\textbf{Student:} The kinematic factor looks like pure geometry: masses in, energy fraction out. What is there to doubt?

\textbf{Lecturer:} The silicon atom at rest. Let a non-relativistic ion of mass $M_1$ and velocity $\mathbf v_0$ along $x$ hit a free atom of mass $M_2=AM_1$ and velocity $\mathbf u$. An elastic collision preserves the relative speed, so the final ion velocity lies on a sphere with centre $\mathbf C$ and radius $r$:
\begin{equation}
\mathbf C=\frac{\mathbf v_0+A\mathbf u}{1+A},\qquad r=\frac{A|\mathbf v_0-\mathbf u|}{1+A}.
\end{equation}
Now set $\mathbf u=0$. That is where the assumption enters. For final speed $kv_0$ at laboratory angle $\theta$, the law of cosines gives
\begin{equation}
(1+A)k^2-2k\cos\theta+(1-A)=0,
\end{equation}
\begin{equation}
K=k^2=\left[\frac{\cos\theta\pm\sqrt{A^2-\sin^2\theta}}{1+A}\right]^2 .
\end{equation}
Since $k\ge0$, $A>1$ leaves the plus sign. For $A<1$ both signs apply, with $\theta\le\theta_m=\arcsin A<\pi/2$.

\textbf{Student:} For As on Si, $A=0.375$ and $\theta_m=22.0^\circ$. The ion has 100 keV. Why should the atom's motion matter?

\textbf{Lecturer:} Let's derive its effect. Fix a scattering plane $xy$ containing the beam. It cuts the sphere in a circle of radius
\begin{equation}
\rho=\sqrt{r^2-C_z^2}=\frac{A\sqrt{(v_0-u_x)^2+u_y^2}}{1+A},
\end{equation}
so $u_z$ cancels. The largest angle towards $+y$ belongs to the tangent from the origin:
\begin{equation}
\theta_{\rm edge}=\arctan\frac{C_y}{C_x}+\arcsin\frac{\rho}{\sqrt{C_x^2+C_y^2}} .
\end{equation}
To first order in $u/v_0$, the first term is $Au_y/v_0$ and the arcsine's argument is $A[1-(1+A)u_x/v_0]$. Hence, for $A<1$,
\begin{equation}
\delta\theta=\frac{A}{v_0}\left[u_y-\sqrt{\frac{1+A}{1-A}}\,u_x\right].
\end{equation}

\textbf{Student:} But $\mathbf u$ averages to zero. So does your correction!

\textbf{Lecturer:} Its mean does; its spread does not. Cubic site symmetry gives $\langle u_x^2\rangle=\langle u_y^2\rangle=w/M_2$ and $\langle u_xu_y\rangle=0$. With $E=M_1v_0^2/2$,
\begin{equation}
\delta\theta_{\rm rms}=\sqrt{\frac{A}{1-A}\,\frac{w}{E}} .
\end{equation}

\textbf{Student:} And $w$ is just $k_BT$?

\textbf{Lecturer:} Not with quantum vibrations. Half of a harmonic mode's mean energy is kinetic, so $w$ is the mean energy per mode. In the Debye model, with Debye temperature $\Theta$,
\begin{equation}
w=\frac32 k_B\Theta\int_0^1 y^3\coth\!\left(\frac{\Theta y}{2T}\right)dy .
\end{equation}
At $T=300$ K, with the compiled value $\Theta=645$ K (R{\aa}sander 2015), $w=31.5$ meV.

\textbf{Student:} Against 100 keV! The shift must be as tiny as $w/E$.

\textbf{Lecturer:} It goes as the square root of $w/E$, because it is linear in velocity. The result is $\delta\theta_{\rm rms}=0.435$ mrad, or 0.0249$^\circ$. That is 1380 times $w/E$, yet 0.11\% of $\theta_m$.

How much of this spread would survive if we cooled the crystal? The plot shows $\delta\theta_{\rm rms}$ against $T$ for As on Si, with $E=100$ keV and $\Theta=645$ K held fixed, for the Debye $w$ and for your $w=k_BT$. On cooling, the classical curve falls towards zero, but the Debye curve levels off near 0.354 mrad, the zero-point share; on heating, the two draw together.

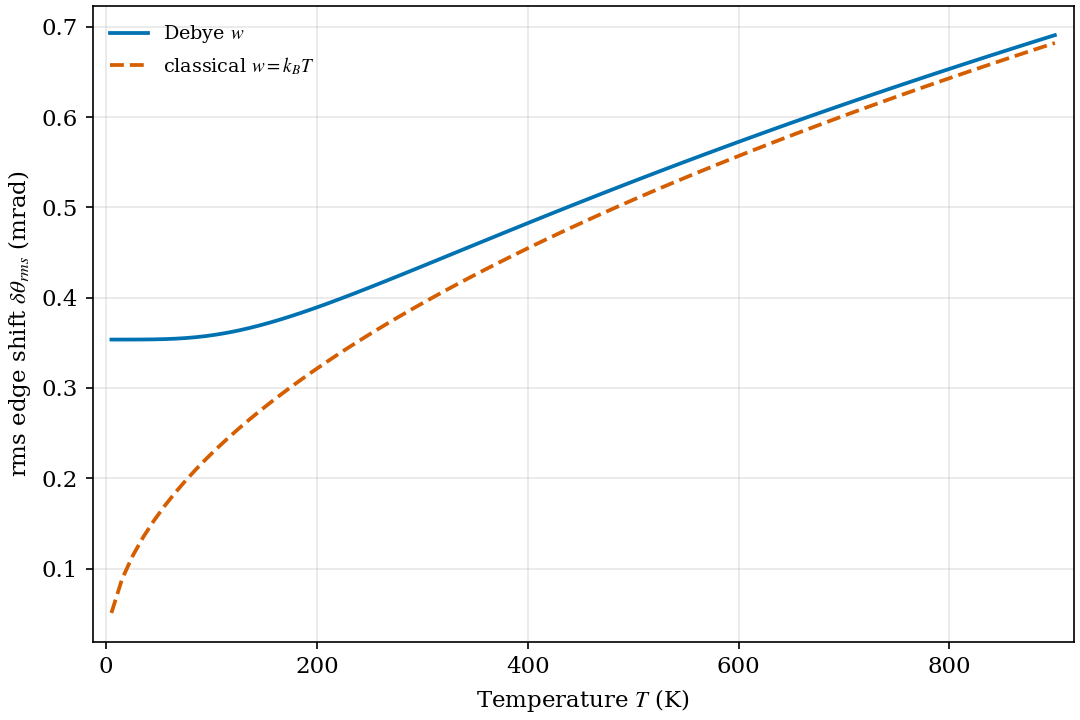

\textbf{Student:} Does the energy at the edge also spread?

\textbf{Lecturer:} Yes. The squared tangent length is $|\mathbf C|^2-r^2$, so
\begin{equation}
K_{\rm edge}=\frac{1-A}{1+A}+\frac{2A}{1+A}\frac{u_x}{v_0},
\qquad
\delta E_{\rm rms}=\frac{\sqrt{2AwE}}{1+A}.
\end{equation}
Around an edge energy of 45.5 keV, the rms spread is 35.4 eV. In this model, the atom's vibrational motion, including zero-point motion, turns the sharp limit $\arcsin A$ into a distribution of limits.